\section*{Premises and conventions}

I want the matrix elements of a spin-dependent one-electron operator between spin-adapted states, expressed through spin-free generators. I take $N$ electrons in $n$ orthonormal spatial orbitals, the same for both spins, and add an auxiliary orbital $g=n+1$ orthogonal to them. The orbital $g$ enters no integral. Angular momenta are in units of $\hbar$, Clebsch--Gordan coefficients have Condon--Shortley phases, and $\alpha,\beta$ denote the spin projections $\pm\frac12$. With the Pauli matrices $\boldsymbol\sigma$ I define, for any two of the $n+1$ orbitals,
\begin{equation}
E_{pq}=\sum_\mu a^\dagger_{p\mu}a_{q\mu},\qquad
\mathbf T_{pq}=\frac12\sum_{\mu\nu}a^\dagger_{p\mu}\boldsymbol\sigma_{\mu\nu}a_{q\nu},
\end{equation}
and I write $n_p=E_{pp}$, $\mathbf s_p=\mathbf T_{pp}$. The anticommutation rules give $[a^\dagger Xa,a^\dagger Ya]=a^\dagger[X,Y]a$ for one-particle matrices $X,Y$. Hence the $E_{pq}$ generate $U(n+1)$ and commute with the total spin, and each $\mathbf T_{pq}$ is a vector under spin rotations.

From here on $p,q\le n$. The operator to be evaluated is
\begin{equation}\label{eq:H}
H=\sum_{pq}\mathbf h_{pq}\cdot\mathbf T_{pq}
=\sum_{pq}\sum_{k=-1}^{1}(-1)^k h_{pq,-k}\,T_{pq,k},
\end{equation}
where $\mathbf h_{pq}$ are orbital integrals and spherical components are $V_0=V_z$, $V_{\pm1}=\mp(V_x\pm iV_y)/\sqrt2$. The $N$-electron states $|aSM\rangle$ are orthonormal spin eigenstates with $g$ empty; $a$ distinguishes multiplets of equal spin. I fix reduced elements by writing the Wigner--Eckart theorem for a tensor of rank $\kappa$ as
\begin{equation}\label{eq:WE}
\langle a'S'M'|O^\kappa_k|aSM\rangle
=\frac{\langle SM,\kappa k|S'M'\rangle}{\sqrt{2S'+1}}\,
\langle a'S'\|O^\kappa\|aS\rangle .
\end{equation}
In this convention $\langle S\|\mathbf S\|S\rangle=\sqrt{S(S+1)(2S+1)}$, which is $\sqrt{3/2}$ for one electron. For $\mathbf T_{pq}$ the triangle rule leaves $S'=S$ and $S'=S\pm1$, and excludes $S=S'=0$.

\section*{The operator identity}

I move an electron from $q$ to $g$ and then one from $g$ to $p$. Since $q\ne g$, the operator $a_{q\nu}$ passes the two $g$ operators with no net sign:
\begin{equation}\label{eq:move}
\begin{aligned}
E_{pg}E_{gq}&=\sum_{\mu\nu}a^\dagger_{p\mu}a_{q\nu}\,a_{g\mu}a^\dagger_{g\nu}=E_{pq}-Y,\\
Y&=\sum_{\mu\nu}a^\dagger_{p\mu}a_{q\nu}\,a^\dagger_{g\nu}a_{g\mu}.
\end{aligned}
\end{equation}
The second equality uses $a_{g\mu}a^\dagger_{g\nu}=\delta_{\mu\nu}-a^\dagger_{g\nu}a_{g\mu}$. To express $Y$ through spin operators I use the completeness relation of the Pauli matrices,
\begin{equation}
\boldsymbol\sigma_{\mu\nu}\cdot\boldsymbol\sigma_{\rho\tau}
=2\delta_{\mu\tau}\delta_{\nu\rho}-\delta_{\mu\nu}\delta_{\rho\tau}.
\end{equation}
Multiplying by $\frac14a^\dagger_{p\mu}a_{q\nu}a^\dagger_{g\rho}a_{g\tau}$ and summing gives $\mathbf T_{pq}\cdot\mathbf s_g=\frac12Y-\frac14E_{pq}n_g$. The factors $\mathbf T_{pq}$ and $\mathbf s_g$ commute, being bilinear in disjoint sets of fermion operators. Eliminating $Y$ from \eqref{eq:move},
\begin{equation}\label{eq:id}
E_{pg}E_{gq}=E_{pq}\left(1-\tfrac12n_g\right)-2\,\mathbf s_g\cdot\mathbf T_{pq}.
\end{equation}
No state has been specified, so this holds on the whole Fock space. For $n_g=0$ or $2$ the orbital $g$ carries no spin and the last term vanishes. I therefore put one electron in $g$.

\section*{Recoupling the auxiliary spin}

I couple that electron last, with its creation operator to the right of all others, to a total spin $\mathcal S$:
\begin{equation}\label{eq:ext}
|aS;\mathcal S\mathcal M\rangle=\sum_{M\mu}
\langle SM,\tfrac12\mu|\mathcal S\mathcal M\rangle\,|aSM\rangle|g\mu\rangle .
\end{equation}
Bilinear operators pick up no sign on passing a creation string, so they act on these states as on an ordinary tensor product. A parent spin $S$ gives $\mathcal S=S\pm\frac12$, and a parent spin $S+1$ gives $S+\frac12$ or $S+\frac32$. The choice $\mathcal S=S+\frac12$ thus serves for both $S'=S$ and $S'=S+1$. With it I define the spin-free quantities
\begin{equation}
\begin{aligned}
G_{pq}&=\langle a'S';\mathcal S\mathcal M|E_{pg}E_{gq}|aS;\mathcal S\mathcal M\rangle,\\
D_{pq}&=\delta_{S'S}\,\langle a'SM|E_{pq}|aSM\rangle .
\end{aligned}
\end{equation}
Both belong to spin scalars and are independent of the projections. By orthonormality of the coefficients in \eqref{eq:ext}, $D_{pq}$ is also the element of $E_{pq}$ between the extended states.

For vectors $\mathbf U$ and $\mathbf V$ acting on the first and second of two coupled angular momenta, Racah's scalar-product theorem reads
\begin{equation}\label{eq:racah}
\langle j_1'j_2'j|\mathbf U\cdot\mathbf V|j_1j_2j\rangle
=(-1)^{j_1+j_2'+j}
\begin{Bmatrix}j&j_2'&j_1'\\1&j_1&j_2\end{Bmatrix}
\langle j_1'\|U\|j_1\rangle\langle j_2'\|V\|j_2\rangle .
\end{equation}
I apply it to \eqref{eq:id} with $\mathbf U=\mathbf T_{pq}$, $\mathbf V=\mathbf s_g$ and $n_g=1$:
\begin{equation}\label{eq:G}
\begin{aligned}
G_{pq}&=\tfrac12D_{pq}-2c_{S'}\langle a'S'\|T_{pq}\|aS\rangle,\\
c_{S'}&=(-1)^{2S+1}\sqrt{\tfrac32}
\begin{Bmatrix}S+\frac12&\frac12&S'\\1&S&\frac12\end{Bmatrix}.
\end{aligned}
\end{equation}

The coefficient $c_{S'}$ is the element of $\mathbf U\cdot\mathbf s_g$ divided by the reduced element of $\mathbf U$, and it is the same for every vector $\mathbf U$. For $S'=S>0$ I can therefore choose the spin $\mathbf S$ of the $N$ electrons. In the state with $\mathcal S=S+\frac12$,
\begin{equation}
\mathbf S\cdot\mathbf s_g=\tfrac12\left[\mathcal S(\mathcal S+1)-S(S+1)-\tfrac34\right]=\tfrac12S,
\end{equation}
and division by $\langle S\|\mathbf S\|S\rangle$ gives
\begin{equation}\label{eq:c0}
c_S=\frac12\sqrt{\frac{S}{(S+1)(2S+1)}} .
\end{equation}

For $S'=S+1$ I take $\mathcal M=\mathcal S$. The ket is $|aSS\rangle|g\alpha\rangle$, and the bra is the adjoint of
\begin{equation}\label{eq:bra}
\sqrt{\frac{2S+2}{2S+3}}\,|a',S+1,S+1\rangle|g\beta\rangle
-\frac{1}{\sqrt{2S+3}}\,|a',S+1,S\rangle|g\alpha\rangle .
\end{equation}
Acting on the auxiliary spin, $\mathbf U\cdot\mathbf s_g$ turns $|g\alpha\rangle$ into $\frac12U_0|g\alpha\rangle-2^{-1/2}U_{+1}|g\beta\rangle$. The coefficients needed in \eqref{eq:WE} are $\langle SS,11|S+1,S+1\rangle=1$ and $\langle SS,10|S+1,S\rangle=(S+1)^{-1/2}$. Collecting the two terms,
\begin{equation}\label{eq:c1}
c_{S+1}=-\frac{1}{2S+3}\left[\sqrt{S+1}+\frac{1}{2\sqrt{S+1}}\right]
=-\frac{1}{2\sqrt{S+1}} .
\end{equation}

\section*{Reduced elements and all projections}

Neither \eqref{eq:c0} for $S>0$ nor \eqref{eq:c1} vanishes, so I can solve \eqref{eq:G}:
\begin{equation}\label{eq:same}
\langle a'S\|T_{pq}\|aS\rangle
=\sqrt{\frac{(S+1)(2S+1)}{S}}\left(\tfrac12D_{pq}-G_{pq}\right),\qquad S>0,
\end{equation}
\begin{equation}\label{eq:up}
\langle a',S+1\|T_{pq}\|aS\rangle=\sqrt{S+1}\;G_{pq}.
\end{equation}
The spin-lowering elements follow from $T_{pq,k}^\dagger=(-1)^kT_{qp,-k}$ and the symmetry
\begin{equation}
\langle SM,1k|S'M'\rangle=(-1)^{S'-S+k}\sqrt{\frac{2S'+1}{2S+1}}\,\langle S'M',1\,{-k}|SM\rangle .
\end{equation}
When both are inserted in \eqref{eq:WE}, the factors $(-1)^k$ and the square roots cancel, leaving
\begin{equation}\label{eq:down}
\langle aS\|T_{qp}\|a',S+1\rangle=-\langle a',S+1\|T_{pq}\|aS\rangle^* .
\end{equation}
Finally \eqref{eq:H} and \eqref{eq:WE} supply every pair of projections. With $k=M'-M$,
\begin{equation}\label{eq:all}
\langle a'S'M'|H|aSM\rangle
=(-1)^k\frac{\langle SM,1k|S'M'\rangle}{\sqrt{2S'+1}}
\sum_{pq}h_{pq,-k}\,\langle a'S'\|T_{pq}\|aS\rangle ,
\end{equation}
and the element is zero for $|k|>1$. Equations \eqref{eq:same}, \eqref{eq:up}, \eqref{eq:down} and \eqref{eq:all} are the result. They hold for any spin eigenstates built from one orthonormal, spin-independent orbital set, and for any operator of the form \eqref{eq:H}.

\section*{The two-body segment products}

In a spin-free Hamiltonian the repulsion integral $(pq|rt)$ multiplies $e_{pq,rt}=E_{pq}E_{rt}-\delta_{qr}E_{pt}$. Therefore
\begin{equation}\label{eq:two}
G_{pq}=\langle e_{pg,gq}\rangle+D_{pq},
\end{equation}
where $\langle e_{pg,gq}\rangle$ is the ordinary coupling coefficient of the exchange integral $(pg|gq)$ for $N+1$ electrons in $n+1$ orbitals.

To factorise it I choose the genealogical (Gelfand--Tsetlin) basis. Orbitals are filled in ascending order, with creation operators written from left to right and a pair written $a^\dagger_{j\alpha}a^\dagger_{j\beta}$. The spin $s_j$ of orbital $j$, which is $\frac12$ for single occupation and $0$ otherwise, is coupled to $S_{j-1}$ to give $S_j$, starting from $S_0=0$. The states \eqref{eq:ext} are then members of the same basis for $U(n+1)$. Their last step raises the spin for a parent $S$ and lowers it for a parent $S+1$.

The operators $\tilde a_{1/2}=-a_\beta$ and $\tilde a_{-1/2}=a_\alpha$ form a tensor of rank $\frac12$. Coupling to rank $x$ defines $X^x=[a^\dagger_p\times\tilde a_q]^x$, and inserting the coefficients gives
\begin{equation}\label{eq:X}
E_{pq}=\sqrt2\,X^0,\qquad T_{pq,k}=X^1_k/\sqrt2 .
\end{equation}
For $p>q$ I put the factors in orbital order. Anticommutation gives $-1$ and reversal of the coupling gives $(-1)^{1-x}$, together $\eta_x=(-1)^x$. For $p\le q$ I set $\eta_x=1$.

Next I write $a_{j\mu}=\prod_{i<j}(-1)^{n_i}\,b_{j\mu}$, where $b_{j\mu}$ acts on the four states of orbital $j$ alone. Then $\eta_xX^x$ is a coupled product of local tensors $o_j$ of rank $\kappa_j$. For $p\ne q$ these are $b^\dagger$ at $p$ and $\tilde b$ at $q$, the lower of the two multiplied on its right by $(-1)^{n_j}$. Between them $o_j=(-1)^{n_j}$, and elsewhere $o_j=1$. For $p=q$ the single nontrivial factor is $n_p/\sqrt2$ or $\sqrt2\,\mathbf s_p$. The rank $K_j$ accumulated through level $j$ is $0$ below the lower index, $\frac12$ from there to just below the upper index, and $x$ from the upper index on.

The $9j$ theorem for a coupled product of tensors on two subsystems, applied to orbital $j$ and the orbitals below it, multiplies the reduced element by the segment value
\begin{equation}\label{eq:seg}
w_j=\sqrt{(2S_j'+1)(2S_j+1)(2K_j+1)}
\begin{Bmatrix}S'_{j-1}&S_{j-1}&K_{j-1}\\s'_j&s_j&\kappa_j\\S'_j&S_j&K_j\end{Bmatrix}
\langle s'_j\|o_j\|s_j\rangle .
\end{equation}
Labelling local states by their occupation, I read from \eqref{eq:WE} that $\langle1\|b^\dagger\|0\rangle=\langle0\|\tilde b\|1\rangle=\langle1\|\tilde b\|2\rangle=\sqrt2$ and $\langle2\|b^\dagger\|1\rangle=-\sqrt2$; the unit operator has the reduced element $\sqrt{2s_j+1}$. Induction from the vacuum gives
\begin{equation}
W_x\equiv\langle a'S'\|X^x\|aS\rangle=\eta_x\prod_{j=1}^n w_j .
\end{equation}
Combining \eqref{eq:G}, \eqref{eq:two} and \eqref{eq:X},
\begin{equation}\label{eq:loop}
\langle e_{pg,gq}\rangle=-\frac{\delta_{S'S}\,W_0}{\sqrt{2(2S+1)}}-\sqrt2\,c_{S'}W_1 .
\end{equation}
The two-body coefficient is thus a sum of two segment products, each closed by one factor at level $g$. Equations \eqref{eq:same} and \eqref{eq:up} remove the rank-0 product and divide out the closing factor of the rank-1 product. The spin-dependent elements need no segment values beyond those of the spin-free two-body problem.

\section*{Illustration: $^4S$--$^2D$--$^2P$ mixing in bismuth}

I model the $6p^3$ shell of Bi as three electrons in one isolated $p$ shell with a common radial function and $H=\zeta\sum_i\mathbf l_i\cdot\mathbf s_i$. For the repulsion I take Slater's $p^3$ term energies, which are $0$, $9F_2$ and $15F_2$ for $^4S$, $^2D$ and $^2P$, measured from $^4S$; here $F_2$ is the quadrupole Slater integral in Condon--Shortley normalisation. I assume the round values $F_2=0.12$ eV and $\zeta=1.2$ eV, so the numbers below are those of this model.

Orbitals $1,2,3$ have $m_l=1,0,-1$. I need four determinants, each a genealogical state with $M=S$:
\begin{equation}
Q=|1\alpha\,2\alpha\,3\alpha|,\quad A=|1\alpha\,1\beta\,3\alpha|,\quad
B=|1\alpha\,2\alpha\,2\beta|,\quad C=|1\alpha\,1\beta\,2\alpha| .
\end{equation}
Here $Q$ is $^4S$ and $C$ is $^2D$ with $M_L=2$. The lowering component of the orbital angular momentum is $L_{-1}=E_{21}+E_{32}$, and $L_{-1}C=A-B$. At $M_L=1$, therefore, $^2D$ is $(A-B)/\sqrt2$, and I take the orthogonal combination $(A+B)/\sqrt2$ for $^2P$.

All kets below have $S=\frac12$, so $\mathcal S=1$. The extended doublets $A_g,B_g,C_g$ have $g\alpha$ appended. Listing spins in the order $1,2,3,g$, I get from \eqref{eq:bra}
\begin{equation}
Q_g=\frac{3|\alpha\alpha\alpha\beta|-|\alpha\alpha\beta\alpha|-|\alpha\beta\alpha\alpha|-|\beta\alpha\alpha\alpha|}{\sqrt{12}} .
\end{equation}
Each generator replaces an orbital label and keeps the spin, so
\begin{equation}
\begin{aligned}
E_{3g}E_{g2}C_g&=0,& E_{2g}E_{g1}A_g&=|\alpha\beta\alpha\alpha|-|\alpha\alpha\alpha\beta|,\\
E_{2g}E_{g1}C_g&=-B_g,& E_{3g}E_{g2}B_g&=|\alpha\alpha\beta\alpha|-|\alpha\alpha\alpha\beta| .
\end{aligned}
\end{equation}
Taking overlaps and using \eqref{eq:same} and \eqref{eq:up},
\begin{equation}
\begin{array}{ccc|ccc}
\text{bra}&pq&\text{ket}&D_{pq}&G_{pq}&\langle\|T_{pq}\|\rangle\\\hline
A&32&C&1&0&\sqrt{3/2}\\
B&21&C&-1&-1&\sqrt{3/2}\\
Q&21&A&0&-2/\sqrt3&-\sqrt2\\
Q&32&B&0&-2/\sqrt3&-\sqrt2
\end{array}
\end{equation}
For the third row, \eqref{eq:seg} gives $w_1=\sqrt2$, $w_2=\sqrt{3/2}$ and $w_3=2/\sqrt3$. With $\eta_1=-1$ this makes $W_1=-2$, and \eqref{eq:loop} with $c_{3/2}=-1/\sqrt6$ returns the same $G_{21}=-2/\sqrt3$.

The operator $\boldsymbol\Lambda_m=\sum_{pq}\langle p|l_m|q\rangle\mathbf T_{pq}$ is a vector under orbital and spin rotations separately, and $\boldsymbol\Lambda_{-1}=\mathbf T_{21}+\mathbf T_{32}$. By the table, its spin-reduced element is $-2$ from $^2P(M_L=1)$ to $^4S$, $\sqrt3$ from $^2D(2)$ to $^2P(1)$, and $0$ from $^2D(2)$ to $^2D(1)$. Within $^2P(1)$ I use $\boldsymbol\Lambda_0=\mathbf T_{11}-\mathbf T_{33}$, which conserves occupations and gives opposite contributions from $A$ and $B$, hence zero. The orbital triangle rule removes the $^4S$--$^4S$ and $^4S$--$^2D$ elements.

Applying \eqref{eq:WE} to $L$, with $\langle11,1\,{-1}|00\rangle=1/\sqrt3$ and $\langle22,1\,{-1}|11\rangle=\sqrt{3/5}$, gives the doubly reduced elements
\begin{equation}
\langle{}^4S\|\Lambda\|{}^2P\rangle=-2\sqrt3,\qquad
\langle{}^2P\|\Lambda\|{}^2D\rangle=\sqrt{15}.
\end{equation}
I couple $L$ and $S$, in that order, to $J$. Since \eqref{eq:racah} rests on the Wigner--Eckart theorem for each of the two angular momenta, it applies with the doubly reduced element in place of the product. At $J=\frac32$ both phases are $+1$, and the $6j$ symbols are $-1/\sqrt{12}$ and $1/\sqrt{12}$ respectively. In the basis $^4S,{}^2D,{}^2P$, repulsion and spin--orbit coupling together give
\begin{equation}\label{eq:mat}
\mathsf H_{3/2}=\begin{pmatrix}0&0&\zeta\\0&9F_2&\frac{\sqrt5}{2}\zeta\\\zeta&\frac{\sqrt5}{2}\zeta&15F_2\end{pmatrix},
\end{equation}
whose eigenvalues $\varepsilon$ obey
\begin{equation}\label{eq:cubic}
\varepsilon(\varepsilon-9F_2)(\varepsilon-15F_2)-\tfrac94\zeta^2\varepsilon+9F_2\zeta^2=0 .
\end{equation}
At $F_2=0$ the roots are $-\frac32\zeta$, $0$ and $\frac32\zeta$. They equal the sums of the one-electron energies $-\zeta$ for $p_{1/2}$ and $\frac12\zeta$ for $p_{3/2}$, with two, one and no electrons in $p_{1/2}$.

The first two rows of \eqref{eq:mat} fix the eigenvectors:
\begin{equation}
v_S:v_D:v_P=\frac{\zeta}{\varepsilon}:\frac{\sqrt5\,\zeta}{2(\varepsilon-9F_2)}:1 .
\end{equation}
Solving \eqref{eq:cubic} with the assumed parameters and normalising, I find these energies and weights:
\begin{equation}
\begin{array}{c|ccc}
\varepsilon\ (\text{eV})&{}^4S\ (\%)&{}^2D\ (\%)&{}^2P\ (\%)\\\hline
-0.843&57.7&13.9&28.5\\
0.588&33.0&59.0&7.9\\
3.135&9.3&27.1&63.6
\end{array}
\end{equation}
The levels $^2D_{5/2}$ and $^2P_{1/2}$ have no partner of equal $J$ and no diagonal spin--orbit element, so they stay at $1.080$ eV and $1.800$ eV. The ground level of the model lies $0.843$ eV below the unperturbed $^4S$ term and has $42.3$ percent doublet character. Its $^2D$ part enters through $^2P$, by the spin-changing element \eqref{eq:up} followed by the spin-conserving element \eqref{eq:same}.

Compared with the $^2P$ weight, which grows as $\zeta^2$ at weak coupling, the $^2D$ weight of the ground level sets in only as $\zeta^4$, because it needs both steps. The figure shows the three weights against $\zeta$ at fixed $F_2=0.12$ eV. The $^4S$ weight falls steadily as the doublets mix in, and is down to 57.7 percent at the assumed $\zeta=1.2$ eV, marked by the vertical line.

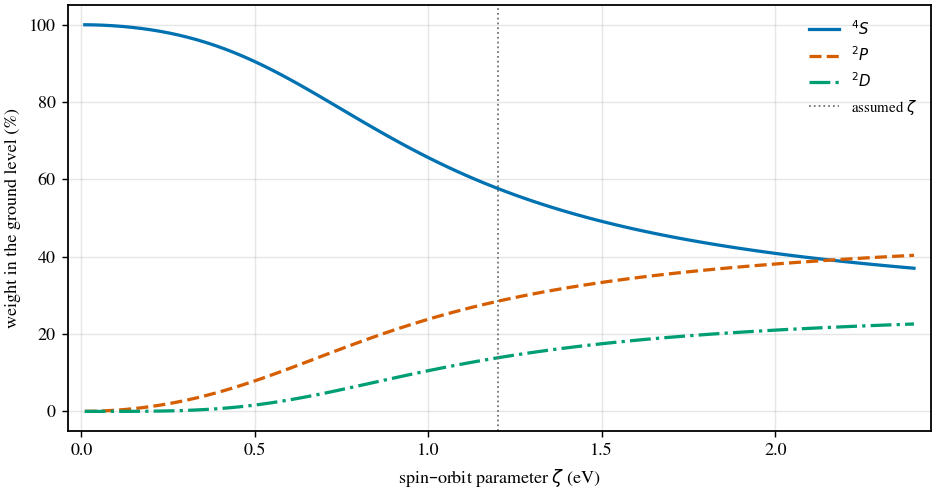

